# Why one trap halves the tunnelling exponent

Dear colleague,

A single trap in the barrier of your bilayer cell splits one long tunnelling step into two shorter ones. The slower step sets the pace, so the trap that carries most current sits halfway between the electrodes. Its current scales as $e^{-\kappa d}$, where direct tunnelling scales as $e^{-2\kappa d}$. Here is the derivation, first for one trap and then for a uniform distribution, followed by numbers for a barrier of 4 nm.

## Premises and conventions

The barrier has thickness $d$. The coordinate $x$ runs from the electrode that supplies electrons ($x=0$) to the one that receives them ($x=d$). The second layer of the bilayer, together with its contact, is treated as the receiving electrode. I write $q>0$ for the elementary charge and give currents as magnitudes.

1. **Flat barrier.** The band edge lies an energy $\varphi$ above the trap level throughout the barrier; the tilt due to the applied voltage is left out. With effective mass $m^*$, the wave function at the trap energy obeys $\psi''=\kappa^2\psi$, where
$$\kappa=\frac{\sqrt{2m^*\varphi}}{\hbar}.$$
Its decaying solution over a distance $s$ is $e^{-\kappa s}$.

2. **Elastic steps.** The matrix element between trap and electrode is proportional to this tail. By Fermi's golden rule the rate is proportional to its square, $e^{-2\kappa s}$. With a common prefactor $\tau_0$ that does not depend on position, the mean capture and emission times are
$$\tau_c=\tau_0e^{2\kappa x},\qquad \tau_e=\tau_0e^{2\kappa(d-x)}.$$

3. **One-way traffic.** At the trap energy the supplying electrode is full and the receiving electrode is empty. An electron on the trap therefore cannot return to the first electrode, and none can enter from the second.

4. **Independent traps.** Each trap is a single state that holds at most one electron. Traps do not exchange electrons, and the charge on one does not change the rates of another.

## The current through one trap

Let $P$ be the probability that the trap is occupied. An empty trap fills at the rate $1/\tau_c$ and a filled one empties at the rate $1/\tau_e$, so
$$\frac{dP}{dt}=\frac{1-P}{\tau_c}-\frac{P}{\tau_e}.$$
In the steady state the two terms balance, which gives
$$P=\frac{\tau_e}{\tau_c+\tau_e}.$$
The current leaving the trap is $qP/\tau_e$. Inserting $P$,
$$i(x)=\frac{q}{\tau_c+\tau_e}.$$
The current entering, $q(1-P)/\tau_c$, has the same value, as charge conservation requires. The two times add because the steps happen in series: the trap must be filled before it can be emptied.

## The best position

Measure the position from the middle of the barrier, $u=x-d/2$. Then $2\kappa x=\kappa d+2\kappa u$ and $2\kappa(d-x)=\kappa d-2\kappa u$, so that
$$\tau_c+\tau_e=\tau_0e^{\kappa d}\left(e^{2\kappa u}+e^{-2\kappa u}\right)=2\tau_0e^{\kappa d}\cosh(2\kappa u).$$
The current of the trap is therefore
$$i(u)=\frac{i_m}{\cosh(2\kappa u)},\qquad i_m=\frac{q}{2\tau_0}e^{-\kappa d}.$$
Since $\cosh(2\kappa u)\ge1$, with equality at $u=0$ alone, the largest current flows through a trap at $x=d/2$. This is a statement about position between the electrodes. It does not place the trap level in the middle of the oxide's energy gap.

At the best position the two times are equal and the trap is occupied half of the time. A trap nearer the supplying electrode fills faster but empties more slowly, and is occupied for more than half of the time. A trap nearer the receiving electrode waits longer to be filled. In either case the longer step gains more time than the shorter one loses.

## Uniformly spread traps

Let $n_t$ be the number of traps per volume that satisfy the premises. A slice of thickness $dx$ contains $n_t\,dx$ of them per unit area. Their currents add, because the traps are independent and act in parallel:
$$J_t=n_t\int_0^d i(x)\,dx=n_t i_m\int_{-d/2}^{d/2}\frac{du}{\cosh(2\kappa u)}.$$

Substitute $s=e^{2\kappa u}$. Then $du=ds/(2\kappa s)$ and $1/\cosh(2\kappa u)=2s/(s^2+1)$, so
$$\int_{-d/2}^{d/2}\frac{du}{\cosh(2\kappa u)}=\frac1\kappa\int_{e^{-\kappa d}}^{e^{\kappa d}}\frac{ds}{1+s^2}=\frac1\kappa\left[\arctan e^{\kappa d}-\arctan e^{-\kappa d}\right].$$
For positive $y$, $\arctan y+\arctan(1/y)=\pi/2$. The bracket is thus $\pi/2-2\arctan e^{-\kappa d}$. Inserting $i_m$ gives the result for any thickness:
$$J_t=\frac{q n_t}{\kappa\tau_0}\,e^{-\kappa d}\left[\frac{\pi}{4}-\arctan e^{-\kappa d}\right].$$

For $\kappa d\gg1$ the arctangent tends to zero, and
$$\boxed{J_t\simeq\frac{q n_t}{\tau_0}\,\frac{\pi}{4\kappa}\,e^{-\kappa d}}$$
The thick-barrier form exceeds the full result by the fraction $(4/\pi)\arctan e^{-\kappa d}$ of itself, which is smaller than $(4/\pi)e^{-\kappa d}$ because $\arctan y<y$ for $y>0$.

The opposite limit checks the prefactor. As $\kappa d\to0$, the bracket tends to $\kappa d/2$ and $J_t\to q n_t d/(2\tau_0)$. Each trap then needs $\tau_0$ to fill and $\tau_0$ to empty, and passes the current $q/(2\tau_0)$.

## Which traps carry the current

The thick-barrier result can be written as
$$J_t\simeq n_t\,w\,i_m,\qquad w=\frac{\pi}{2\kappa}.$$
The distribution thus conducts as if a central layer of thickness $w$ contained traps that all carry the maximum current, with no current through the others. The width $w$ does not grow with $d$. This is why spreading the traps changes the prefactor and leaves the exponent of the best trap intact.

The layer that carries half of the current follows from the same integral. Between $-u_h$ and $u_h$ it equals $\arctan(\sinh 2\kappa u_h)/\kappa$. Setting this to half of $\pi/(2\kappa)$ requires $\sinh(2\kappa u_h)=1$, so the layer has the thickness
$$2u_h=\frac{\operatorname{arsinh}1}{\kappa}.$$

## Unequal prefactors

The two electrodes need not couple equally well to a trap. Take $\tau_c=a\,e^{2\kappa x}$ and $\tau_e=b\,e^{2\kappa(d-x)}$, with positive times $a$ and $b$. The sum becomes
$$\tau_c+\tau_e=2\sqrt{ab}\,e^{\kappa d}\cosh\left[2\kappa(x-x_m)\right],\qquad x_m=\frac d2+\frac{1}{4\kappa}\ln\frac ba.$$
You can verify this by expanding the hyperbolic cosine: its first exponential carries the factor $e^{-2\kappa x_m}=e^{-\kappa d}\sqrt{a/b}$, and its second the inverse factor.

As long as $x_m$ lies inside the barrier, the best position shifts by a distance that does not depend on $d$. With $a/b$ held fixed and $\kappa d\to\infty$, both ends of the barrier move far from the peak in units of $1/\kappa$. The integral again covers the whole peak, and
$$J_t\simeq\frac{q n_t}{\sqrt{ab}}\,\frac{\pi}{4\kappa}\,e^{-\kappa d}.$$
The half exponent survives, with $\tau_0$ replaced by the geometric mean $\sqrt{ab}$.

Spin provides an example. If an empty trap can accept an electron of either spin, while a second electron is kept out, the capture rate doubles: $a=\tau_0/2$ and $b=\tau_0$. The current then rises by the factor $\sqrt2$, and the best position moves by $\ln2/(4\kappa)$ towards the receiving electrode.

## Comparison with direct tunnelling

For the direct path, let $n_s$ be the number of channels per area, each of which attempts a crossing once per $\tau_0$ and succeeds with probability $e^{-2\kappa d}$. Any difference in attempt time or transmission prefactor is absorbed in $n_s$. Then
$$J_d=\frac{q n_s}{\tau_0}e^{-2\kappa d},\qquad \frac{J_t}{J_d}\simeq\frac{\pi n_t}{4\kappa n_s}\,e^{\kappa d}.$$
The prefactor of this ratio may be small, since traps can be scarce, but the exponential grows with thickness. The two currents are equal at
$$d_\times\simeq\frac1\kappa\ln\frac{4\kappa n_s}{\pi n_t},$$
provided that $\kappa d_\times\gg1$. Thicker barriers conduct mainly through traps.

This gives you a test with a series of thicknesses. At fixed $n_t$, $\varphi$ and $\tau_0$, a plot of $\ln J$ against $d$ has the slope $-\kappa$ for the trap path and $-2\kappa$ for the direct path. If a trap-path slope is read as a direct one, the inferred decay constant is $\kappa/2$. Because $m^*\varphi=\hbar^2\kappa^2/2$, the inferred product $m^*\varphi$ is then too small by a factor of four.

## Spread between cells

A small cell of area $A$ samples few traps in the central layer. Suppose that traps are placed at random, so that the number in each slice follows a Poisson distribution with mean $n_tA\,dx$, independently of the other slices. The variance of each number equals its mean, and the variances of the slice currents add:
$$\operatorname{var}I=n_tA\,i_m^2\int_{-d/2}^{d/2}\frac{du}{\cosh^2(2\kappa u)}=\frac{n_tA\,i_m^2}{\kappa}\tanh(\kappa d).$$
The integral follows from $\frac{d}{du}\tanh(2\kappa u)=2\kappa/\cosh^2(2\kappa u)$. For $\kappa d\gg1$ the hyperbolic tangent tends to 1. Dividing the standard deviation by the mean current $n_tA\,i_m\pi/(2\kappa)$ gives
$$\frac{\sigma_I}{\langle I\rangle}\simeq\frac2\pi\sqrt{\frac{\kappa}{n_tA}}.$$
The spread depends on the number of traps within a distance of order $1/\kappa$ of the middle, and a thicker barrier does not reduce it.

## Numbers for the bilayer cell

Take a model barrier with the thickness of your Al$_2$O$_3$ layer, $d=$ 4 nm. The remaining inputs are assumed parameters of the model:

- trap depth $\varphi=$ 2 eV and effective mass $m^*=$ 0.4 $m_e$, where $m_e$ is the free-electron mass;
- prefactor $\tau_0=$ 10⁻¹⁴ s, equal for both electrodes;
- trap density $n_t=$ 10¹⁹ cm$^{-3}$;
- direct-channel density $n_s=$ 10¹⁵ cm$^{-2}$;
- a square cell with a side of 50 nm.

The decay constant is $\kappa=$ 4.58 nm$^{-1}$, so $\kappa d=$ 18.3. The thick-barrier form exceeds the full result by the fraction 1.40 × 10⁻⁸ of itself. The results are:

| Quantity | Value |
|---|---|
| Filling and emptying time of the best trap, $\tau_c+\tau_e$ | 1.83 × 10⁻⁶ s |
| Current of the best trap, $i_m$ | 8.78 × 10⁻¹⁴ A |
| Effective conducting width, $w$ | 0.343 nm |
| Layer carrying half of the current, $2u_h$ | 0.192 nm |
| Trap-assisted current density, $J_t$ | 0.0301 A/cm$^2$ |
| Direct current density, $J_d$ | 1.92 × 10⁻⁶ A/cm$^2$ |
| Ratio $J_t/J_d$ | 1.56 × 10⁴ |
| Thickness of equal currents, $d_\times$ | 1.89 nm |

The barrier is thicker than $d_\times$, so the trap path dominates in this model. Raising $d$ by 0.502 nm lowers the trap current tenfold; for the direct current, half that increase suffices.

The current density of each path is plotted on a logarithmic scale against the barrier thickness $d$, with $\varphi=$ 2 eV, $m^*=$ 0.4 $m_e$, $\tau_0=$ 10⁻¹⁴ s, $n_t=$ 10¹⁹ cm$^{-3}$ and $n_s=$ 10¹⁵ cm$^{-2}$ held fixed. The direct current falls twice as steeply as the trap current. The two lines cross at $d_\times=$ 1.89 nm, beyond which the trap path carries more current.

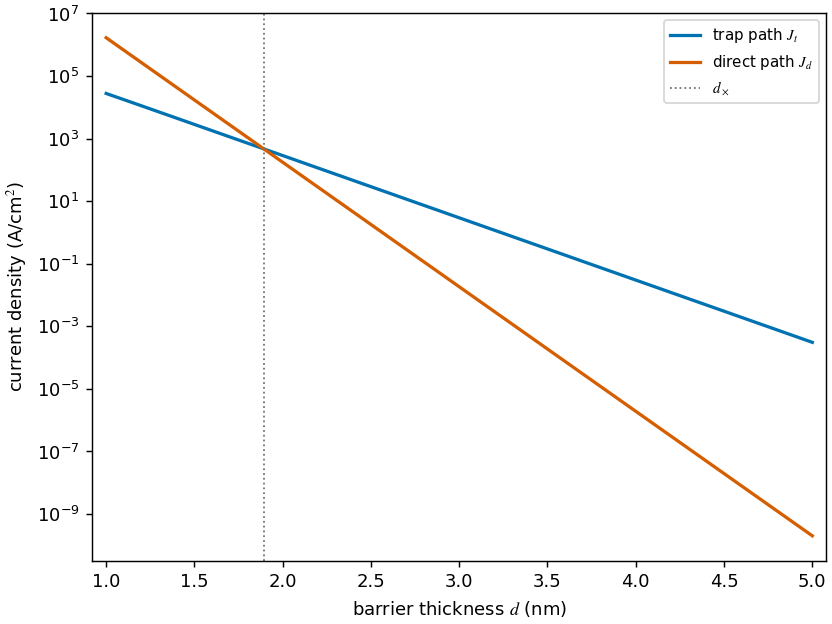

The cell contains 100 traps on average, but its mean current of 7.52 × 10⁻¹³ A equals that of 8.57 traps at the best position. With random placement, the relative standard deviation between cells is 27 %. These values belong to the model with its assumed parameters; the half exponent follows from the premises for any values of $\varphi$, $m^*$ and $\tau_0$.